# Hidden diffusion error in ion-insertion conductance updates

An ion-insertion memory cell is written by driving ions into a thin film and read by measuring the conductance along that film. The inserted charge fixes the mean ion concentration, whereas the conductance depends on the whole depth profile. A film that is being written therefore need not have the conductance of a relaxed film holding the same charge. We call the difference the hidden diffusion error, because a measurement of the charge does not reveal it.

This page derives the error for a constant ion flux, bounds the terms left out, finds how it decays after the pulse, and evaluates it for a model of Li insertion into anatase TiO₂.

## Premises and notation

1. **Geometry.** The film occupies $0\le x\le h$ and is uniform in its plane. Its thickness and temperature are constant.
2. **Composition.** The film is a single phase containing monovalent ions of number density $c(x,t)$. Each ion is accompanied by one electron supplied through the contacts, so the film is locally neutral. Ions are neither created nor removed inside the film.
3. **Transport.** The ion particle flux is $j=-D\,\partial c/\partial x$. The chemical diffusion coefficient $D$ describes the coupled motion of ion and electron. It is constant, except in Step 9.
4. **Write pulse.** The film starts at a uniform concentration $c_0$. For $0<t<t_p$ a constant particle flux $J$ crosses the face $x=0$, and afterwards that flux is zero. Positive $J$ means insertion, and the write current density is $qJ$, with $q$ the elementary charge. The back face $x=h$ blocks ions at all times. For extraction, the pulse is limited so that $c$ stays positive.
5. **Read.** The electronic conductivity is a function $s(c)$ of the instantaneous local concentration, with four continuous derivatives. Two contacts span the full thickness and drive a current along the film. The read field does not change $c$, and no read current flows outside the film.

Angle brackets denote a depth average, $\langle g\rangle=h^{-1}\int_0^h g\,dx$. The mean concentration, the deviation from it and the variance are

$$\bar c=\langle c\rangle,\qquad \delta c=c-\bar c,\qquad V=\langle\delta c^2\rangle .$$

By construction $\langle\delta c\rangle=0$. Primes on $s$ denote derivatives with respect to $c$, taken at $\bar c$ unless another argument is shown.

## Step 1. What the read measures

Let the contacts lie at $y=0$ and $y=L$, let the film have width $W$, and apply a read voltage $U$. The read potential $\phi=U(1-y/L)$ satisfies $\nabla\cdot(s\nabla\phi)=0$, because $s$ does not depend on $y$. It also matches the contact potentials and drives no current through the faces. Every layer thus sees the same field $U/L$, and the layers conduct in parallel.

The total current is $I=(WU/L)\int_0^h s\,dx$. The sheet conductance $G=IL/(WU)$ is therefore

$$G(t)=\int_0^h s\big(c(x,t)\big)\,dx=h\,\langle s(c)\rangle. \tag{1}$$

A uniform film with the same number of ions has $G_{\rm eq}=h\,s(\bar c)$. We define the error at fixed total charge as

$$\mathcal E=G-G_{\rm eq}=h\big[\langle s(c)\rangle-s(\bar c)\big]. \tag{2}$$

## Step 2. The charge fixes the mean

Ion conservation, $\partial c/\partial t=-\partial j/\partial x$, and premises 3 and 4 give, during the pulse,

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad -D\frac{\partial c}{\partial x}\bigg|_{x=0}=J,\qquad \frac{\partial c}{\partial x}\bigg|_{x=h}=0. \tag{3}$$

Integrating the differential equation over the thickness leaves the difference of the two boundary fluxes, so $h\,d\bar c/dt=J$. Hence

$$\bar c(t)=c_0+\frac{Jt}{h}. \tag{4}$$

The charge inserted per unit area is $qJt=qh(\bar c-c_0)$. It determines $\bar c$, and with it $G_{\rm eq}$, without reference to $D$.

## Step 3. The quasi-steady profile

Define a diffusion time, a concentration scale, and reduced depth and time:

$$\tau=\frac{h^2}{D},\qquad A=\frac{Jh}{D},\qquad \xi=\frac xh,\qquad \theta=\frac t\tau .$$

Equation (4) becomes $\bar c=c_0+A\theta$. Write $\delta c=A\,u(\xi,\theta)$ and insert $c=c_0+A\theta+Au$ into (3). The scale $A$ cancels, leaving

$$1+\frac{\partial u}{\partial\theta}=\frac{\partial^2u}{\partial\xi^2},\qquad \frac{\partial u}{\partial\xi}\bigg|_{0}=-1,\qquad \frac{\partial u}{\partial\xi}\bigg|_{1}=0, \tag{5}$$

with $u(\xi,0)=0$ and $\langle u\rangle=0$.

For $J\ne0$ the concentration has no steady state, since its mean keeps changing. The deviation from the mean can be steady, however. We call the state *quasi-steady* when $u$ equals a time-independent function $f(\xi)$, so that a profile of fixed shape shifts at the rate $J/h$.

Equation (5) then reads $d^2f/d\xi^2=1$. One integration with the blocking condition gives $df/d\xi=\xi-1$, which also meets the condition at $\xi=0$. A second integration gives $f=\tfrac12(1-\xi)^2+K$. The average of $\tfrac12(1-\xi)^2$ is $\tfrac16$, so zero mean requires $K=-\tfrac16$:

$$\delta c=A f(\xi),\qquad f(\xi)=\frac{(1-\xi)^2}{2}-\frac16. \tag{6}$$

The function $f$ falls monotonically from $\tfrac13$ to $-\tfrac16$. The concentration is thus $\bar c+A/3$ at the entry face and $\bar c-A/6$ at the back face, and it lies between these values inside the film.

## Step 4. Moments of the profile

Substitute $v=1-\xi$, so that $f=\tfrac12(v^2-\tfrac13)$. Expanding each power and using $\int_0^1v^{m}dv=1/(m+1)$ gives

$$\langle f^2\rangle=\frac14\left(\frac15-\frac29+\frac19\right)=\frac1{45},$$

$$\langle f^3\rangle=\frac18\left(\frac17-\frac15+\frac19-\frac1{27}\right)=\frac2{945},$$

$$\langle f^4\rangle=\frac1{16}\left(\frac19-\frac4{21}+\frac2{15}-\frac4{81}+\frac1{81}\right)=\frac1{945}.$$

The first of these yields the quasi-steady variance,

$$V_{\rm qs}=A^2\langle f^2\rangle=\frac{J^2h^2}{45D^2}. \tag{7}$$

## Step 5. How the quasi-steady state is reached

The film starts uniform, so we must show that it approaches (6). Subtracting the equations for $f$ from (5) shows that $w=u-f$ obeys $\partial w/\partial\theta=\partial^2w/\partial\xi^2$, with zero slope at both faces and initial value $-f$.

The eigenfunctions for these boundary conditions are $\cos n\pi\xi$, and each decays as $e^{-n^2\pi^2\theta}$. The constant mode $n=0$ is absent because $\langle f\rangle=0$. For $n\ge1$, two integrations by parts give the cosine coefficients of $f$:

$$2\int_0^1 f\cos n\pi\xi\,d\xi=\frac{2}{n^2\pi^2}\left(\left[\frac{df}{d\xi}\cos n\pi\xi\right]_0^1-\int_0^1\cos n\pi\xi\,d\xi\right)=\frac{2}{n^2\pi^2}.$$

Here the boundary term equals 1 and the last integral vanishes. The solution during the pulse is therefore

$$u=f(\xi)-\sum_{n=1}^\infty\frac{2\,e^{-n^2\pi^2\theta}}{n^2\pi^2}\cos n\pi\xi=\sum_{n=1}^\infty\frac{2\big(1-e^{-n^2\pi^2\theta}\big)}{n^2\pi^2}\cos n\pi\xi. \tag{8}$$

The cosines are orthogonal and each has mean square $\tfrac12$. Parseval's theorem then gives

$$V(\theta)=A^2\sum_{n=1}^\infty\frac{2}{n^4\pi^4}\big(1-e^{-n^2\pi^2\theta}\big)^2. \tag{9}$$

As $\theta\to\infty$, the sum $\sum n^{-4}=\pi^4/90$ reproduces (7). At finite time each squared bracket lies between its $n=1$ value and 1, so

$$\big(1-e^{-\pi^2\theta}\big)^2\le\frac{V(\theta)}{V_{\rm qs}}\le1. \tag{10}$$

The quasi-steady variance is thus an upper bound throughout the pulse. The actual variance falls short of it by a fraction of at most $2e^{-\pi^2\theta}$.

## Step 6. From variance to conductance

Taylor's theorem with the Lagrange remainder gives, at each depth,

$$s(c)=s(\bar c)+s'\,\delta c+\tfrac12 s''(\hat c)\,\delta c^2,$$

where $\hat c$ lies between $\bar c$ and $c$. Insert this into (2). The constant term cancels, and the linear term averages to zero because the two films hold the same charge. What remains is

$$\mathcal E=\frac h2\,\big\langle s''(\hat c)\,\delta c^2\big\rangle. \tag{11}$$

Equation (11) holds for any profile. A conductivity linear in $c$ gives no error. If the curvature of $s$ is positive over the concentrations present, a nonuniform film conducts better than the uniform one. If the curvature is negative, it conducts worse.

Replacing $s''(\hat c)$ by its value at the mean gives what we call the *quadratic order*,

$$\mathcal E\simeq\tfrac12\,h\,s''\,V. \tag{12}$$

With the quasi-steady variance (7), this is the main result:

$$\boxed{\;\mathcal E_2=\frac{s''(\bar c)\,J^2h^3}{90\,D^2}\;} \tag{13}$$

To bound what (13) omits, carry the Taylor expansion of $s$ through third order, keep the fourth-order remainder, and average with the moments of Step 4. For the quasi-steady profile this gives $\mathcal E=\mathcal E_2+\mathcal E_3+\mathcal R$, with

$$\mathcal E_3=\frac{h\,s'''A^3}{6}\langle f^3\rangle=\frac{s'''J^3h^4}{2835\,D^3},\qquad |\mathcal R|\le\frac{hM_4A^4}{24}\langle f^4\rangle=\frac{hM_4A^4}{22680}. \tag{14}$$

Here $M_4$ is the largest value of $|s''''(c)|$ between $\bar c-A/6$ and $\bar c+A/3$.

Dividing (14) by (13), and recalling (10), gives the range of validity. Under premises 1 to 5 and for $s''\ne0$, equation (13) is the leading part of the error when

$$2e^{-\pi^2t/\tau}\ll1,\qquad \frac{2}{63}\left|\frac{s'''A}{s''}\right|\ll1,\qquad \frac{M_4A^2}{252\,|s''|}\ll1. \tag{15}$$

The first condition makes the profile quasi-steady. The other two make the cubic term and the remainder small compared with the quadratic term.

## Step 7. Relaxation after the pulse

For $t>t_p$ both faces block ions, so $\bar c$ and $G_{\rm eq}$ stay constant. Each cosine mode of (8) now decays freely from the amplitude it had at $\theta_p=t_p/\tau$. With $\theta_r=(t-t_p)/\tau$,

$$u=\sum_{n=1}^\infty\frac{2\big(1-e^{-n^2\pi^2\theta_p}\big)}{n^2\pi^2}\,e^{-n^2\pi^2\theta_r}\cos n\pi\xi. \tag{16}$$

The profile becomes uniform, so $G$ tends to $G_{\rm eq}$. The total drift of the conductance after the current stops is therefore minus the error at the end of the pulse.

Applying Parseval's theorem to (16) gives

$$V=A^2\sum_{n=1}^\infty\frac{2}{n^4\pi^4}\big(1-e^{-n^2\pi^2\theta_p}\big)^2e^{-2n^2\pi^2\theta_r}.$$

Each bracket is at most 1, and no term decays more slowly than the first. It follows that

$$V\le V_{\rm qs}\,e^{-(t-t_p)/\tau_G},\qquad \tau_G=\frac{h^2}{2\pi^2D}. \tag{17}$$

By (12), the magnitude of the error at quadratic order is bounded by $|\mathcal E_2|\,e^{-(t-t_p)/\tau_G}$. The time $\tau_G$ is half the decay time of the slowest concentration mode, because the variance is quadratic in the mode amplitudes. That mode carries a fraction $90/\pi^4$ of $V_{\rm qs}$, which is 92.4 %.

## Step 8. Consequences for a conductance update

Consider a pulse that changes the mean concentration by a prescribed amount $\Delta c$. The intended update is the change of the relaxed conductance,

$$\Delta G=h\,\big[s(c_0+\Delta c)-s(c_0)\big].$$

By (4), the pulse needs $J=h\,\Delta c/t_p$, so $A=\Delta c\,\tau/t_p$. At the end of the pulse, (13) becomes

$$\mathcal E_2=\frac{h\,s''\,\Delta c^2}{90}\left(\frac{\tau}{t_p}\right)^2, \tag{18}$$

with $s''$ taken at $c_0+\Delta c$. Three consequences follow.

**Equal charges give different readings.** Pulses with the same $\Delta c$ relax to the same conductance, but halving the duration multiplies $\mathcal E_2$ by four. At fixed $\Delta c$ and $t_p$, the ratio $\mathcal E_2/\Delta G$ grows as $h^4$, since $\Delta G\propto h$ and $\tau\propto h^2$.

**Reversing the current does not cancel the error.** Equation (13) is even in $J$. Quasi-steady insertion and extraction through the same $\bar c$, at equal $|J|$, have the same $\mathcal E_2$. Averaging the two readings removes $\mathcal E_3$, which is odd in $J$, and leaves $\mathcal E_2$ intact.

**A tolerance sets a pulse length or a waiting time.** Suppose $\Delta G\neq0$ and we require $|\mathcal E|\le\varepsilon|\Delta G|$ for a chosen tolerance $\varepsilon$. For a read at the end of the pulse, solving (18) for the duration gives

$$t_p\ge t_{\min}=\tau\,|\Delta c|\sqrt{\frac{h\,|s''|}{90\,\varepsilon\,|\Delta G|}}. \tag{19}$$

For a shorter pulse, (17) shows that the tolerance is met after a wait of

$$t_w=\tau_G\ln\frac{|\mathcal E_2|}{\varepsilon\,|\Delta G|}. \tag{20}$$

Both conditions are sufficient at quadratic order even if the pulse has not reached the quasi-steady state, because (10) and (17) are upper bounds on the variance.

## Step 9. A concentration-dependent diffusion coefficient

A concentration-dependent electron mobility is already contained in $s(c)$. To admit a concentration-dependent ion mobility as well, replace premise 3 by $j=-D(c)\,\partial c/\partial x$, with $D(c)$ smooth and positive.

We now define the quasi-steady state as a solution that depends on time through $\bar c$ alone. We take as a premise that it can be expanded in powers of $J$ at fixed $\bar c$:

$$c=\bar c+J\,g(x,\bar c)+O(J^2),\qquad\langle g\rangle=0.$$

Equation (4) still holds, since it follows from ion conservation. Every time derivative therefore brings a factor $d\bar c/dt=J/h$, and $\partial c/\partial t=J/h+O(J^2)$. The gradient is itself of order $J$, so $j=-J\,D(\bar c)\,\partial g/\partial x+O(J^2)$. Collecting the terms of first order in the conservation law and the boundary conditions gives

$$D(\bar c)\frac{\partial^2g}{\partial x^2}=\frac1h,\qquad -D(\bar c)\frac{\partial g}{\partial x}\bigg|_0=1,\qquad\frac{\partial g}{\partial x}\bigg|_h=0.$$

This is the problem solved in Step 3, so $g=h\,f(\xi)/D(\bar c)$. Equations (7) and (13) consequently hold at order $J^2$ with $D$ replaced by $D(\bar c)$. The higher terms (14) and the transient formulas were derived for constant $D$ and keep that premise.

## Numerical illustration: Li in anatase TiO₂

**Lattice and composition.** The compiled room-temperature lattice constants of anatase are $a_{\rm L}$ = 3.7845 Å and $c_{\rm L}$ = 9.5143 Å (Horn 1972). With an assumed 4 formula units per cell of volume $a_{\rm L}^2c_{\rm L}$, the Ti density is $n_{\rm Ti}$ = 2.94 × 10²² cm⁻³. We write the composition as Li$_z$TiO₂, with $z=c/n_{\rm Ti}$.

**Transport model.** We assume that the film remains a single phase, with a constant $D$ = 10⁻¹² cm²/s. We also assume that each Li atom supplies one conduction electron, that there are no other electronic carriers, and that the electron mobility falls with concentration:

$$\mu(c)=\frac{\mu_0}{1+c/c_*},\qquad s(c)=q\,c\,\mu(c).$$

The assumed parameters are $\mu_0$ = 0.1 cm²/(V s) and $c_*/n_{\rm Ti}$ = 0.02. All times and conductances below rest on these assumptions and belong to the model, not to measured anatase.

With $p=1+c/c_*$, repeated differentiation gives

$$s'(c)=\frac{q\mu_0}{p^2},\quad s''(c)=-\frac{2q\mu_0}{c_*p^3},\quad s'''(c)=\frac{6q\mu_0}{c_*^2p^4},\quad s''''(c)=-\frac{24q\mu_0}{c_*^3p^5}.$$

The curvature is negative at every concentration. By (11), the conductance at the end of a pulse lies below its relaxed value.

**The update.** Take a film with $h$ = 50 nm, for which $\tau$ = 25 s and $\tau_G$ = 1.27 s. Raise its mean composition from $z$ = 0.01 to $z$ = 0.03, which takes a charge of 0.470 mC/cm². The relaxed sheet conductance rises from 15.7 µS to 28.2 µS, so $\Delta G$ = 12.5 µS.

The table delivers this same charge in three different times. The full error $\mathcal E$ comes from numerical integration of (2), without expanding $s$. It uses the first form of the profile (8), with six decaying modes retained.

| $t_p$ (s) | $qJ$ (µA/cm²) | $\mathcal E_2$ (nS) | $\mathcal E_2+\mathcal E_3$ (nS) | full $\mathcal E$ (nS) | $\mathcal E/\Delta G$ (%) |
|---|---|---|---|---|---|
| 15 | 31.4 | −186 | −174 | −177 | −1.41 |
| 30 | 15.7 | −46.4 | −45.0 | −45.2 | −0.360 |
| 60 | 7.84 | −11.6 | −11.4 | −11.4 | −0.0912 |

Equation (13) exceeds the full error in magnitude by 5.2 % for the shortest pulse and by 1.5 % for the longest. Adding the cubic term brings the estimate closer in all three cases.

**Validity for the shortest pulse.** The quasi-steady profile runs from $z$ = 0.0411 at the entry face to $z$ = 0.0244 at the back face. Since $|s''''|$ decreases with concentration, $M_4$ is its value at the back face. The three quantities in (15) are then 0.0054, 0.063 and 0.038, each below one tenth.

**Meeting a tolerance.** Require an error of at most 0.1 % of the update. For an immediate read, (19) calls for a pulse of 57.7 s. Alternatively, the 15 s pulse can be followed by the wait (20), which is $t_w$ = 3.41 s. Integrating (2) with the relaxing profile (16) confirms this choice: the error left after the wait is 0.092 % of the update. In this model the short pulse and the wait together take 18.4 s, less than half the duration of the single slow pulse that (19) prescribes for the same tolerance.

The relative error $|\mathcal E|/\Delta G$ at the end of the pulse is plotted against $t_p$ for the 50 nm film, with the update held at $z$ = 0.01 to 0.03. For pulses longer than about $\tau$ = 25 s, the full error closely follows the $t_p^{-2}$ law (18), and it falls to the tolerance near $t_{\min}$ = 57.7 s. Much shorter pulses end before the profile becomes quasi-steady, so (18) overestimates the magnitude of the error, even with the cubic term added.

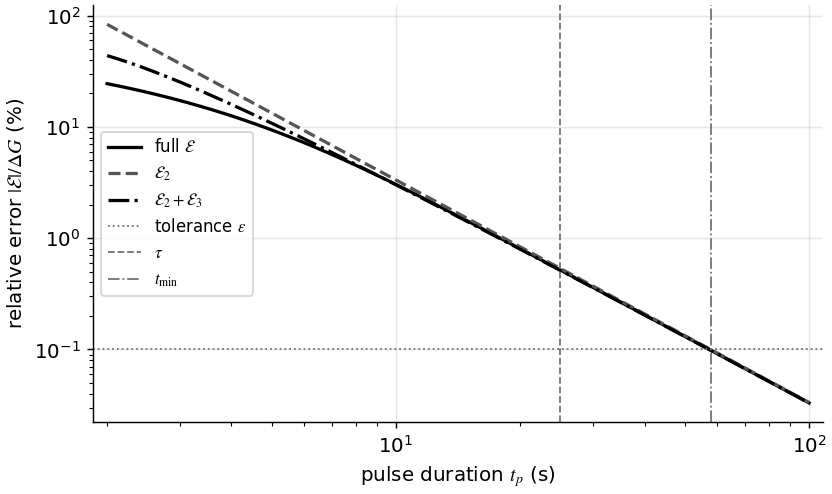

